The manuscript concludes that a read voltage of 2.5 V distinguishes the programmed memory cell from the unprogrammed one. The supporting figure shows the calculated field in the gate insulator of a planar model transistor, with both cells held exactly at threshold. It establishes how far apart the two threshold voltages are, but not where they lie.

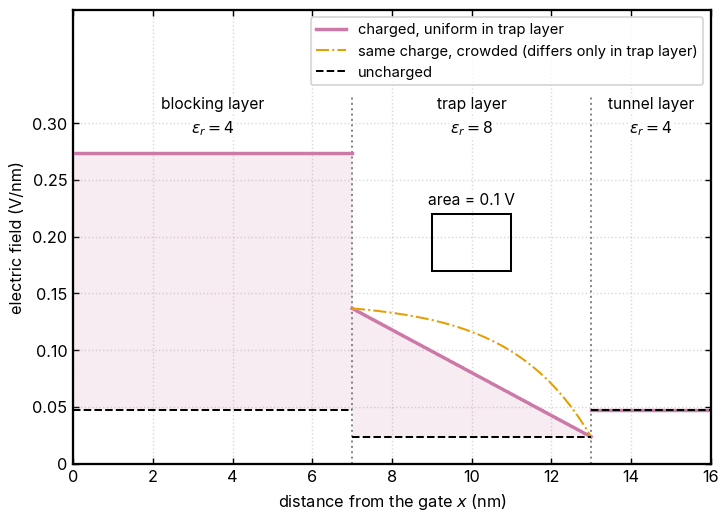

The separation can be estimated directly. In the tunnel layer the solid pink and dashed black lines coincide, so the same field enters the semiconductor in both cells, and the channel is in the same state. The gate voltages can then differ only by the extra potential drop across the insulator, which is the pink shaded area. Take the rectangle in the blocking layer and the triangle in the trap layer, using the 0.1 V box as a scale. Together they give a threshold shift of about 1.9 V, most of it from a layer that holds none of the trapped charge.

To place this window on the gate-voltage axis, the authors need two quantities that are not plotted:

$$V_T = V_0 + \psi_s + A$$

Here $A$ is the whole area between zero field and the relevant curve, $\psi_s$ is the surface potential of the semiconductor at threshold, and $V_0$ is the offset set by the gate's work function. For the unprogrammed cell, the area under the dashed line is about 0.62 V. The model has $\psi_s = 0.83$ V and sets $V_0 = 0$, which puts the lower threshold near 1.45 V and the upper one near 3.35 V. For these values, 2.5 V does fall between them.

A different gate metal would leave every line in the figure unchanged while moving both thresholds together. With $V_0$ at 1.2 V of either sign, both would lie on the same side of 2.5 V. Please state $\psi_s$ and justify $V_0$ for the intended gate, or restrict the conclusion to the width of the window.